# Pair charge–dipole term versus true induction: limits and scaling

## 1. Premises and the expansion

- Ions are point charges $Z_je$, and $k=e^2/4\pi\varepsilon_0$.
- Ion $i$ sits at the origin and has a linear, isotropic point polarizability $4\pi\varepsilon_0\alpha$, so $\alpha$ is a volume. Neighbour $j$ sits at $r_j\hat{\mathbf r}_j$.
- Induced dipoles do not act on one another, except in Section 5.
- Infinite sums run over concentric spheres about $i$.

The charge–dipole term of a Vashishta potential, with screening length $\xi$ and cutoff $R_c$, is

$$v_{ij}(r)=-\frac{k\,(\alpha_iZ_j^2+\alpha_jZ_i^2)}{2r^4}\,e^{-r/\xi},\qquad r<R_c .$$

The part proportional to $\alpha_i\equiv\alpha$ is assigned to site $i$. Sections 1–5 take $\xi=R_c=\infty$.

Write the field at the origin as $e\mathbf g/4\pi\varepsilon_0$, with $\mathbf g=-\sum_jZ_j\hat{\mathbf r}_j/r_j^2$. A dipole $e\mathbf m$ has energy $k(m^2/2\alpha-\mathbf m\cdot\mathbf g)$, least at $\mathbf m=\alpha\mathbf g$. "True induction" means this minimum, $U=-k\alpha g^2/2$. Expanding the square gives $U=U_2+U_3$:

$$U_2=-\frac{k\alpha}{2}\sum_j\frac{Z_j^2}{r_j^4},\qquad U_3=-k\alpha\sum_{j<k}\frac{Z_jZ_k\cos\theta_{jik}}{r_j^2r_k^2}.\tag{1}$$

Here $\theta_{jik}$ is the angle at $i$, and each pair of neighbours counts once. The pair form keeps $U_2$. Define

$$f=U/U_2,\qquad \Delta=U-U_2=U_3 .$$

The pair form overbinds when $\Delta>0$, that is $f<1$. For $N$ neighbours the Cauchy–Schwarz inequality gives $0\le f\le N$. One neighbour gives $f=1$. Two equal charges at equal distances give $f=1+\cos\theta$: overbinding for obtuse angles, underbinding for acute ones.

## 2. Dimensional analysis

Let all charges have magnitude $Z$, and let $a$ be the lattice constant. The energy is quadratic in the charges, so it is $kZ^2/a$ times a function of pure numbers. Taking out one power of $\alpha$ leaves the scale

$$\epsilon=\frac{k\alpha Z^2}{2a^4}.$$

The remaining variables are $\alpha/a^3$, $R_c/a$, $\xi/a$ and three measures of disorder defined below: an occupancy $p$, a displacement $u/a$ and a charge correlation length $\lambda/a$.

- The ratio of $\epsilon$ to the Coulomb scale $kZ^2/a$ is $\alpha/2a^3$.
- $U_2$ and $U_3$ share the scale $\epsilon$. At fixed shape of the environment, $f$ is independent of $\alpha$, $Z$ and $a$. A small polarizability does not reduce the relative error.
- Under uniform dilation $\Delta\propto V^{-4/3}$. With a density $\rho_i$ of polarizable sites, the energy error $-\rho_iV\Delta$ adds a pressure

$$\delta P=-\tfrac43\rho_i\Delta .\tag{2}$$

## 3. The symmetric site

A cubic or tetrahedral arrangement of charges has three perpendicular twofold axes. Each component of $\mathbf g$ is reversed by one of these rotations, so $\mathbf g=0$. Hence $U=0$, $U_3=-U_2$, and

$$\Delta=\frac{k\alpha}{2}\sum_j\frac{Z_j^2}{r_j^4}.\tag{3}$$

Check on a tetrahedron of radius $r$, in units of $k\alpha Z^2/r^4$: four pair terms give $-2$, and six angles with $\cos\theta=-1/3$ give $+2$.

**Small offset.** Move ion $i$ by $\mathbf s$ inside a fixed, finite cage. The potential of the cage obeys Laplace's equation, so it expands in harmonic polynomials that have the symmetry of the site.

- For $T_d$ the first nonconstant one is $s_xs_ys_z$. For the tetrahedron, with a vertex along $[111]$, the Legendre expansion of $\sum_j|\mathbf r_j-\mathbf s|^{-1}$ gives the term $20s_xs_ys_z/\sqrt3\,r^4$. To leading order,

$$U=-\frac{200}{3}\,\frac{k\alpha Z^2}{r^8}\,(s_x^2s_y^2+s_y^2s_z^2+s_z^2s_x^2).$$

- For $O_h$ inversion removes this term. The first has degree 4, so $g=O(s^3)$ and $U=O(s^6)$.

The function $r^{-4}$ is not harmonic: $\nabla^2r^{-4}=12r^{-6}$. Symmetry reduces the second-order Taylor term of $U_2$ to $(s^2/6)\nabla^2U_2$, so

$$U_2(\mathbf s)=U_2(0)+\tfrac12Ks^2+O(s^3),\qquad K=-2k\alpha\sum_j\frac{Z_j^2}{r_j^6}.$$

The pair form thus adds a negative spring constant where true induction adds none.

## 4. Occupancy and displacement

Now let the symmetry hold on average. Ion $i$ stays at the origin. Site $j$ is occupied with probability $p_j$, equal on equivalent sites. Its ion is displaced by a fixed length $u<r_j$ in a uniformly random direction. All these variables are independent.

By the shell theorem, the mean field of site $j$ is that of a charge $p_jZ_je$ at the undisplaced position. These mean fields sum to zero. The mean square follows from

$$\frac12\int_{-1}^{1}\frac{d\mu}{(r^2+u^2+2ru\mu)^2}=\frac1{(r^2-u^2)^2}.$$

Variances of independent terms add, so

$$\langle U\rangle=-\frac{k\alpha}{2}\sum_jZ_j^2\left[\frac{p_j}{(r_j^2-u^2)^2}-\frac{p_j^2}{r_j^4}\right].\tag{4}$$

The first term is $\langle U_2\rangle$. Therefore

$$\langle\Delta\rangle=\frac{k\alpha}{2}\sum_j\frac{(p_jZ_j)^2}{r_j^4}.\tag{5}$$

This is (3) evaluated with the mean charges, and it is independent of $u$. The three-body terms cancel the contribution of the mean charges and leave that of the fluctuations.

For one shell of radius $r$, put $\eta=u/r$ and $\bar f=\langle U\rangle/\langle U_2\rangle$:

$$\bar f=1-p(1-\eta^2)^2=(1-p)+p(2\eta^2-\eta^4).\tag{6}$$

- **Dilute shell**, $p\to0$: $\bar f\to1$, with a correction linear in $p$.
- **No displacement:** $\bar f=1-p$, which crosses $1/2$ at $p=1/2$.
- **Full shell**, $p=1$: $\bar f=2\eta^2-\eta^4$, which crosses $1/2$ at $\eta=(1-2^{-1/2})^{1/2}$, or 0.541.
- **Large displacement:** $1-\bar f\simeq4p(1-\eta)^2$ as $\eta\to1$ from below. For $\eta>1$ the shell theorem makes each mean field zero, and $\bar f=1$.

The occupancy and displacement parts of (6) are equal at $\eta^2=1-\sqrt{2-1/p}$, which tends to $(1-p)/2$ as $p\to1$. For $p<1/2$ the occupancy part is the larger at every $\eta$.

The plot below shows $\bar f$ from (6) against $\eta$ for one shell with occupancies $p=1$, $3/4$, $1/2$ and $1/6$. Each curve starts flat at $1-p$ and reaches 1 only as $\eta\to1$, so the pair form overbinds on average throughout, most of all for a full shell with small displacements. For that shell, true induction gives less than half of the pair binding until $\eta$ reaches 0.541.

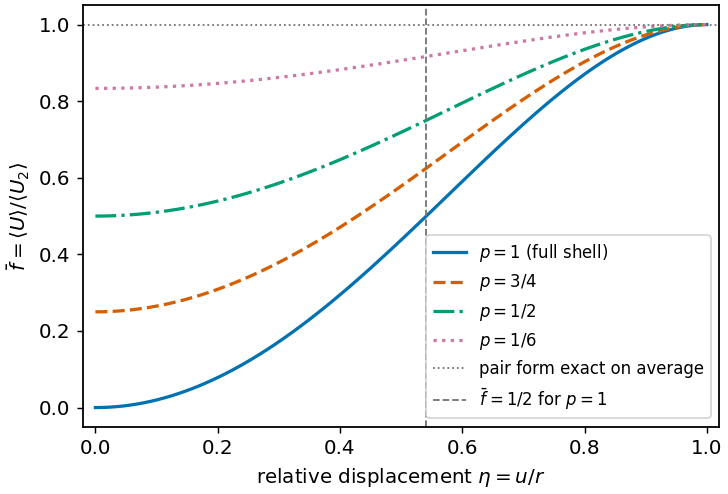

**Fixed count.** Place $n$ ions at random on the $M$ sites of a symmetric shell, with $u=0$. The unit vectors sum to zero, so the mean cosine between distinct sites is $-1/(M-1)$. Then (1) gives

$$\bar f=1-\frac{n-1}{M-1}.\tag{7}$$

## 5. Polarizability

Take two equal polarizable sites a distance $d$ apart, in fields $g_1,g_2$ along their axis. The dipole coupling adds $-2km_1m_2/d^3$ to the energy. The combinations $m_\pm=(m_1\pm m_2)/\sqrt2$ separate it. With $g_\pm$ defined likewise and $\beta=2\alpha/d^3$, the minimum is

$$U_{12}=-\frac{k\alpha}{2}\left[\frac{g_+^2}{1-\beta}+\frac{g_-^2}{1+\beta}\right]=-\frac{k\alpha}{2}\left[g_1^2+g_2^2+2\beta g_1g_2+O(\beta^2)\right].$$

- For $\beta\ll1$ the leading relative correction is at most $\beta$ in magnitude.
- As $\beta\to1$ the in-phase response diverges. For $\beta>1$ there is no minimum.
- If $g_1=g_2=0$, the minimum is zero for every $\beta<1$. The cancellation at symmetric sites survives this coupling.

## 6. Cutoff and screening of the pair sum

Beyond $R_c$, replace each species $\sigma$ by a uniform density $\rho_\sigma$, and put $Q=\sum_\sigma\rho_\sigma Z_\sigma^2$. The binding omitted by the cutoff is

$$T=2\pi k\alpha Q\int_{R_c}^\infty\frac{e^{-r/\xi}}{r^2}\,dr=T_0E_2(x),\qquad T_0=\frac{2\pi k\alpha Q}{R_c},\quad x=\frac{R_c}{\xi},\tag{8}$$

where $E_n(x)=\int_1^\infty t^{-n}e^{-xt}dt$. Charges enter squared, so neutrality does not reduce $Q$.

**Weak screening**, $x\ll1$. Integration by parts gives $E_2=e^{-x}-xE_1$, and $E_1=-\gamma-\ln x+O(x)$, with $\gamma$ Euler's constant. Thus

$$T=T_0\left[1+x(\ln x+\gamma-1)+O(x^2)\right].$$

The unscreened tail falls as $1/R_c$. Halving it takes twice the cutoff and eight times the neighbours.

**Strong screening**, $x\gg1$. Substitute $r=R_c+\xi t$ and expand $r^{-2}$:

$$T=T_0\,\frac{e^{-x}}{x}\left[1-\frac2x+O(x^{-2})\right].$$

The crossover, defined by $T=T_0/2$, lies at $x$ = 0.267.

Every screened pair term is still negative. At a symmetric site, where $U=0$, screening reduces the overbinding but does not remove it.

## 7. The tail of true induction

For independent occupancy and $u=0$, (4) has a tail of the unscreened form (8), with $Q$ replaced by $W=\sum_\sigma\rho_\sigma(1-p_\sigma)Z_\sigma^2$.

To include correlations, treat the charge density (in units of $e$) as a homogeneous, isotropic continuum of zero mean. Assume the Debye–Hückel fluctuation spectrum $Wq^2/(q^2+\lambda^{-2})$, which is the uncorrelated case when $\lambda\to\infty$.

Let $\mathbf g_R$ be the field of the charges beyond radius $R$. The kernel $\hat{\mathbf r}/r^2$, restricted to $r>R$ and integrated with $e^{i\mathbf q\cdot\mathbf r}$, gives $4\pi i\,\hat{\mathbf q}\sin(qR)/(q^2R)$. So $C(R_1,R_2)=\langle\mathbf g_{R_1}\cdot\mathbf g_{R_2}\rangle$ is

$$C=\frac{8W}{R_1R_2}\int_0^\infty\frac{\sin qR_1\,\sin qR_2}{q^2+\lambda^{-2}}\,dq=\frac{2\pi W\lambda}{R_1R_2}\left[e^{-|R_1-R_2|/\lambda}-e^{-(R_1+R_2)/\lambda}\right].$$

Count charges from an inner radius $R_0$ outward. A cutoff replaces $\mathbf g_{R_0}$ by $\mathbf g_{R_0}-\mathbf g_{R_c}$. This changes $\langle U\rangle$ by $\delta=\tfrac12k\alpha[2C(R_0,R_c)-C(R_c,R_c)]$. With $y=R_c/\lambda$, $y_0=R_0/\lambda$ and $T_W=2\pi k\alpha W/R_c$,

$$\delta=T_W\left[2e^{-y}\,\frac{\sinh y_0}{y_0}-\frac{1-e^{-2y}}{2y}\right].\tag{9}$$

- For $y\ll1$, $\delta=T_W[1-y+O(y^2)]$. The cutoff loses binding, as in the pair form.
- For $y\to\infty$ at fixed $y_0$, $\delta\to-\pi k\alpha W\lambda/R_c^2$, with exponentially small corrections. The cutoff now adds binding, and the error falls as $1/R_c^2$.

The crossover is the zero of the bracket in (9). Since $T>0$ for every $\xi$, no screening length in (8) reproduces this change of sign.

## 8. Numbers for a model iodide site in α-AgI

The geometry and all parameters are assumed, so the results are the model's.

- Anions form a body-centred cubic lattice with $a$ = 5 Å and $\alpha$ = 6 Å³.
- Unpolarizable cations occupy the 12 tetrahedral interstices per cube, at the permutations of $(0,\tfrac12,\pm\tfrac14)a$. They do so independently with $p=1/6$, which makes the mean charge zero.
- Charges are $\pm Ze$ with $Z$ = 0.6.
- Where used, $R_c$ = 12 Å, $\xi$ = 4 Å, $\lambda$ = 2 Å and $u$ = 0.4 Å. Otherwise $u=0$.

The energy scale is $\epsilon$ = 24.9 meV.

**Lattice sums.** Let $S_A$ and $S_C$ be the sums of $(a/r)^4$ over anion and cation sites. Use $r^{-4}=\int_0^\infty te^{-tr^2}dt$ and $\vartheta_b(t)=\sum_{l=-\infty}^{\infty}e^{-t(l+b)^2}$:

$$S_A=\int_0^\infty t\,(\vartheta_0^3+\vartheta_{1/2}^3-1)\,dt,\qquad S_C=12\int_0^\infty t\,\vartheta_0\vartheta_{1/2}\vartheta_{1/4}\,dt .$$

With the leading Poisson form $\vartheta_b\simeq\sqrt{\pi/t}$ for $t<1$, these give $S_A$ = 40.25 and $S_C$ = 432.1.

| Mean energy per iodide | Expression | Value (eV) |
|---|---|---|
| Pair form, unscreened | $-\epsilon(S_A+pS_C)$ | -2.79 |
| Overbinding, from (5) | $\epsilon(S_A+p^2S_C)$ | 1.30 |
| True induction, from (4) | $-\epsilon p(1-p)S_C$ | -1.49 |
| Pair form, cut at $R_c$ | direct sum | -2.26 |
| Pair form, cut and screened | direct sum | -0.81 |

The ordered anion lattice contributes nothing to true induction, while $5/6$ of the cation pair energy survives. Overall $\bar f$ = 0.535, and (2) gives $\delta P$ = −4.4 GPa. With the assumed screening and cutoff the error changes sign: the pair form underbinds this disordered site.

**First cation shell.** It has 24 sites at $\sqrt5\,a/4$ = 2.80 Å and holds four ions on average. Any four ions on it have the same unscreened pair energy, −1.02 eV. True induction depends on their arrangement:

- Two antipodal pairs give $f=0$.
- Random placement gives $\bar f$ = 0.870, from (7).
- Ions at $(\tfrac12,\pm\tfrac14,0)a$ and $(\tfrac12,0,\pm\tfrac14)a$ give $f$ = 3.20.

**Displacements.** The assumed $u$ moves $\bar f$ of this shell from 0.833 to 0.840, so occupancy dominates. For the full first anion shell, at $d=\sqrt3\,a/2$, it moves $\bar f$ from zero to 0.017.

**Polarizability.** Two neighbouring anions have $\beta$ = 0.148. As an isolated pair they would become unstable at $\alpha$ = 40.6 Å³.

**Pair tail.** Equation (8) gives $T_0$ = 0.521 eV, against 0.529 eV from the lattice sums. Bringing $T_0$ down to one per cent of $|\langle U_2\rangle|$ requires $R_c$ = 224 Å. With screening, $x$ = 3.0 lies beyond the crossover, and $T$ = 5.5 meV.

**True tail.** Uncorrelated occupancy gives $T_W$ = 0.217 eV. With the assumed $\lambda$, and $R_0$ at the first cation shell, (9) changes sign at $R_c$ = 5.4 Å. At the assumed cutoff it gives $\delta$ = −17 meV.